Dear colleague,

An electron bound in the channel keeps a share $P$ of its probability inside the oxide. For a thick, high barrier and a uniform channel field, the leading term of this share is
\begin{equation}
P_0=\frac{m_{\mathrm{ox}}^{2}\,qF}{m_s\hbar^{2}\kappa^{3}},\qquad
\kappa=\frac{\sqrt{2m_{\mathrm{ox}}U}}{\hbar}.
\label{main}
\end{equation}
The subband index does not appear in it. I derive this in two stages: first an identity that gives $P$ at any barrier height once the subband energy is known, then the limit of a high barrier.

\section*{Premises and conventions}

Let $z$ be the coordinate normal to the interface, with the oxide at $z<0$ and the channel at $z>0$. The elementary charge is $q>0$, and $F>0$ is the magnitude of the field in the channel, directed so that it presses electrons against the oxide. Energies are counted from the bottom of the valley at $z=0^+$. The potential energy is
\begin{equation}
V(z)=\begin{cases}U, & z<0,\\ qFz, & z>0.\end{cases}
\label{pot}
\end{equation}
The oxide thus fills a half space, and its own field and the image force are set to zero.

I use a one-band envelope function. The in-plane crystal momentum sits at the minimum of one parabolic valley, and $U$ is the edge of the oxide band to which that valley couples, taken at the same in-plane momentum. The masses for motion along $z$ are $m_s$ in the channel and $m_{\mathrm{ox}}$ in the oxide. The envelope $\psi$ obeys
\begin{equation}
-\frac{\hbar^2}{2}\frac{d}{dz}\!\left(\frac{1}{m(z)}\frac{d\psi}{dz}\right)+V(z)\psi=E\psi,
\qquad \int_{-\infty}^{\infty}\psi^2\,dz=1 .
\label{schr}
\end{equation}
A bound state in one dimension can be chosen real, which I have done in the normalisation. I take $\psi$ to be continuous at the interface. Integrating \eqref{schr} from $-\eta$ to $\eta$ and letting $\eta\to0$ removes the terms without derivatives, because $V$ and $\psi$ are bounded there. What remains is the second matching condition,
\begin{equation}
\frac{\psi'(0^+)}{m_s}=\frac{\psi'(0^-)}{m_{\mathrm{ox}}}.
\label{flux}
\end{equation}

The quantity you asked about is
\begin{equation}
P=\int_{-\infty}^{0}\psi^2\,dz .
\label{defP}
\end{equation}
I consider states with $E<U$, which decay into the oxide. They also have $E>0$: the mean kinetic energy is positive, and $V$ is nowhere negative.

\section*{The tail in the oxide}

For $z<0$, equation \eqref{schr} reads $\psi''=\kappa_E^2\psi$ with
\begin{equation}
\kappa_E=\frac{\sqrt{2m_{\mathrm{ox}}(U-E)}}{\hbar}.
\label{kapE}
\end{equation}
The normalisable solution is $\psi(z)=\psi(0)e^{\kappa_E z}$. Its square integrates to
\begin{equation}
P=\frac{\psi(0)^2}{2\kappa_E}.
\label{tail}
\end{equation}
Its slope at the interface is $\psi'(0^-)=\kappa_E\psi(0)$, so \eqref{flux} gives the slope on the channel side,
\begin{equation}
\psi'(0^+)=\frac{m_s\kappa_E}{m_{\mathrm{ox}}}\,\psi(0).
\label{slope}
\end{equation}
To find $P$ we need one more relation, which fixes the amplitude $\psi(0)$ through the normalisation.

\section*{A first integral in the channel}

Multiply the channel equation by $\psi'$:
\begin{equation}
-\frac{\hbar^2}{2m_s}\psi''\psi'+(qFz-E)\psi\psi'=0 .
\end{equation}
Here $\psi''\psi'$ is half the derivative of $\psi'^2$, and $\psi\psi'$ is half the derivative of $\psi^2$. The bound solution decays in the rising potential fast enough that $\psi'$ and $z\psi^2$ vanish at infinity. Integrating from $0^+$ to infinity therefore gives
\begin{equation}
\frac{\hbar^2}{4m_s}\psi'(0^+)^2+\frac12\int_0^\infty(qFz-E)\frac{d\psi^2}{dz}\,dz=0 .
\end{equation}
Integrate the second term by parts. The boundary term contributes $E\psi(0)^2/2$. The remaining integral contributes $-qF/2$ times the probability in the channel, which is $1-P$. After multiplication by 2,
\begin{equation}
qF(1-P)=\frac{\hbar^2}{2m_s}\psi'(0^+)^2+E\,\psi(0)^2 .
\label{first}
\end{equation}

This relation already shows why the subband index drops out. At an impenetrable wall $\psi(0)=0$ and $P=0$, so that
\begin{equation}
\psi'(0^+)^2=\frac{2m_sqF}{\hbar^2}\qquad\text{(hard wall)}.
\label{wall}
\end{equation}
Every normalised subband state meets the hard wall with the same squared slope. A higher subband has more energy, but it is spread over a wider stretch of channel, and in a linear potential the two effects cancel at the wall.

\section*{The probability at finite barrier height}

Now keep the barrier finite. Insert \eqref{slope} into \eqref{first} and replace $\psi(0)^2$ by $2\kappa_EP$ from \eqref{tail}:
\begin{equation}
qF(1-P)=2\kappa_EP\left[\frac{\hbar^2m_s\kappa_E^2}{2m_{\mathrm{ox}}^2}+E\right].
\end{equation}
By \eqref{kapE}, $\hbar^2\kappa_E^2=2m_{\mathrm{ox}}(U-E)$, so the first term in the bracket equals $(m_s/m_{\mathrm{ox}})(U-E)$. Solving for $P$,
\begin{equation}
\frac1P=1+\frac{2\kappa_E}{qF}\left[\frac{m_s}{m_{\mathrm{ox}}}(U-E)+E\right].
\label{exact}
\end{equation}
No expansion has been made. Within the premises, \eqref{exact} holds for each bound state with its own energy $E$.

\section*{Bounds on the subband energies}

To take the limit of a high barrier at a fixed subband, we must know that $E$ does not grow along with $U$. Define the length and energy scales of the triangular well,
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_sqF}\right)^{1/3},\qquad E_0=qF\ell=\frac{\hbar^2}{2m_s\ell^2}.
\end{equation}
With $s=z/\ell-E/E_0$ the channel equation becomes $d^2\psi/ds^2=s\psi$. Its solution that decays at large $z$ is the Airy function $\mathrm{Ai}(s)$. Condition \eqref{slope} at $z=0$, where $s=-E/E_0$, then reads
\begin{equation}
g(s)\equiv\frac{\mathrm{Ai}'(s)}{\mathrm{Ai}(s)}=\Lambda(s),\qquad
\Lambda(s)=\sqrt{\frac{m_s}{m_{\mathrm{ox}}}\left(\frac{U}{E_0}+s\right)} .
\label{match}
\end{equation}
The right side follows from $\Lambda=m_s\kappa_E\ell/m_{\mathrm{ox}}$ and the definition of $E_0$.

Let $a_1>a_2>\dots$ be the zeros of $\mathrm{Ai}$, and $a'_1>a'_2>\dots$ those of $\mathrm{Ai}'$; all are negative. The Airy equation gives $g'=s-g^2$, which is negative for $s<0$. Between neighbouring zeros of $\mathrm{Ai}$, $g$ therefore falls from $+\infty$ to $-\infty$ and crosses zero once, at a zero of $\mathrm{Ai}'$. Between $a_1$ and $0$ it falls from $+\infty$ to the negative value $\mathrm{Ai}'(0)/\mathrm{Ai}(0)$ and crosses zero at $a'_1$. Hence $g$ is positive on the intervals $a_n<s<a'_n$ and negative between them.

Suppose $|a_n|E_0<U$. On $a_n<s<a'_n$ the function $\Lambda$ is positive and rises, while $g$ falls from $+\infty$ to zero. The two curves meet once, and this meeting is the $n$th subband. Its energy obeys
\begin{equation}
|a'_n|E_0<E_n<|a_n|E_0 .
\label{bound}
\end{equation}
The upper bound is the hard-wall level, and it does not contain $U$. Letting the electron into the oxide lowers its energy.

\section*{The high-barrier limit}

Equation \eqref{main} can be rewritten with $U=\hbar^2\kappa^2/(2m_{\mathrm{ox}})$ as
\begin{equation}
\frac1{P_0}=\frac{2\kappa}{qF}\,\frac{m_s}{m_{\mathrm{ox}}}\,U .
\label{invP0}
\end{equation}
Write $x_n=E_n/U$. Since $\kappa_E/\kappa=\sqrt{1-x_n}$, multiplying \eqref{exact} by $P_0$ gives for the probability $P_n$ of subband $n$
\begin{equation}
\frac{P_0}{P_n}=P_0+\sqrt{1-x_n}\left[1-\left(1-\frac{m_{\mathrm{ox}}}{m_s}\right)x_n\right].
\label{ratio}
\end{equation}
Hold $F$, the masses and $n$ fixed and let $U$ grow. By \eqref{bound}, $x_n<|a_n|E_0/U$, so $x_n\to0$. By \eqref{invP0}, $P_0$ falls as $U^{-3/2}$. The right side of \eqref{ratio} tends to 1, and therefore
\begin{equation}
\lim_{U\to\infty}\frac{P_n}{P_0}=1\qquad\text{for each fixed }n .
\end{equation}
This proves \eqref{main}. It also says what a ``low'' subband is: one with $|a_n|E_0\ll U$.

\section*{What the formula tells you}

Eliminating $\kappa$ from \eqref{main} displays the dependence on the parameters of the stack:
\begin{equation}
P_0=\frac{\hbar\,qF\sqrt{m_{\mathrm{ox}}}}{m_s(2U)^{3/2}} .
\label{plain}
\end{equation}
The share is proportional to the channel field. It falls as the inverse channel mass, so of two valleys with equal $U$ and $m_{\mathrm{ox}}$ the one with the lighter normal mass reaches further into the oxide in terms of probability.

The oxide mass enters in a way that may surprise you: at fixed $U$, a heavier oxide mass \emph{raises} $P_0$. The tail does become shorter, with $1/(2\kappa)$ proportional to $m_{\mathrm{ox}}^{-1/2}$. But by \eqref{slope} the squared amplitude at the interface, for the fixed channel slope \eqref{wall}, is proportional to $m_{\mathrm{ox}}^2/\kappa^2$, hence to $m_{\mathrm{ox}}$. The product grows as $m_{\mathrm{ox}}^{1/2}$.

For a capacitance model, the useful consequence concerns the total charge. Suppose the in-plane kinetic energy is the same function of in-plane momentum in both materials. It then shifts $E$ and $V$ by the same amount and leaves $P_n$ unchanged. If subband $n$ holds a sheet density $N_n$, the density residing in the oxide is
\begin{equation}
N_{\mathrm{ox}}=\sum_nP_nN_n\simeq P_0\sum_nN_n
\end{equation}
when all occupied subbands are low and belong to valleys with the same $m_s$, $m_{\mathrm{ox}}$ and $U$. At leading order you need the total density of that ladder, not its distribution over subbands.

The distribution enters at the next order. As $U\to\infty$, $\Lambda$ diverges, so \eqref{match} drives $s$ to $a_n$ and $E_n$ to $|a_n|E_0$. The term $P_0$ on the right of \eqref{ratio} is of order $U^{-3/2}$ and does not contribute at order $1/U$. Expanding the rest to first order in $x_n$ and inverting,
\begin{equation}
P_n\simeq P_0\left[1+\left(\frac32-\frac{m_{\mathrm{ox}}}{m_s}\right)\frac{|a_n|E_0}{U}\right].
\label{next}
\end{equation}
For $m_{\mathrm{ox}}<\tfrac32m_s$ the correction is positive and grows with the subband index.

\section*{Illustration: a primed valley under a hafnium-oxide barrier}

The primed valleys of a (100) silicon channel are those whose long axis lies in the interface plane. The mass along $z$ is then the transverse one. I treat a model of this valley under HfO$_2$, with a channel field of 1\,MV/cm. The assumed parameters are $m_s=0.2\,m_e$, $m_{\mathrm{ox}}=0.15\,m_e$ and $U=1.5$\,eV, where $m_e$ is the free-electron mass. The results below belong to this model.

The well has the scales $\ell=1.24$\,nm and $E_0=124$\,meV. In the oxide, $\kappa=2.43$\,nm$^{-1}$, so the decay length of the probability density, with $E$ neglected against $U$, is $1/(2\kappa)=0.206$\,nm. Equation \eqref{main} gives
\begin{equation}
P_0=1.03\,\% .
\end{equation}

To see what the leading term leaves out, solve \eqref{match} numerically for the two lowest subbands and insert the energies into \eqref{exact}:
\begin{center}
\begin{tabular}{cccc}
subband & $E_n$ (meV) & $P_n$ from \eqref{exact} (\%) & $P_n$ from \eqref{next} (\%)\\
\hline
1 & 258 & 1.17 & 1.18\\
2 & 473 & 1.33 & 1.29
\end{tabular}
\end{center}
Both probabilities lie above $P_0$, and the second lies above the first, as the sign of the correction in \eqref{next} requires for these masses. The ratio $P_1/P_0$ is 1.13, and $P_2/P_0$ is 1.29. In the lowest primed subband of this model, one electron in about 86 would be found inside the oxide.

The exact shares $P_1$ and $P_2$ from \eqref{exact} are compared with the leading term $P_0$ in the figure, which shows the ratios $P_n/P_0$ against the barrier height $U$ at a channel field of 1\,MV/cm, with $m_s=0.2\,m_e$ and $m_{\mathrm{ox}}=0.15\,m_e$. Both ratios fall towards 1 as the barrier rises, and the second subband stays further from the leading term than the first throughout the range.

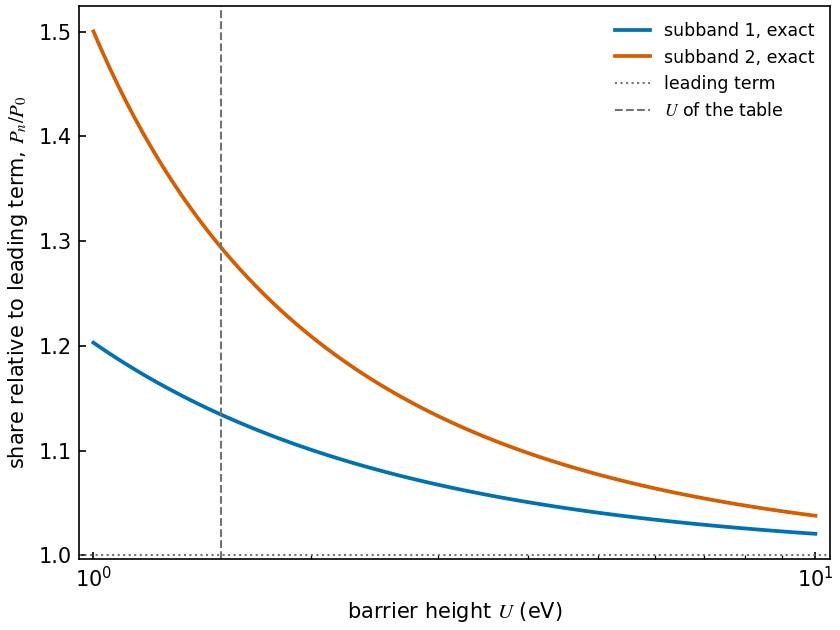

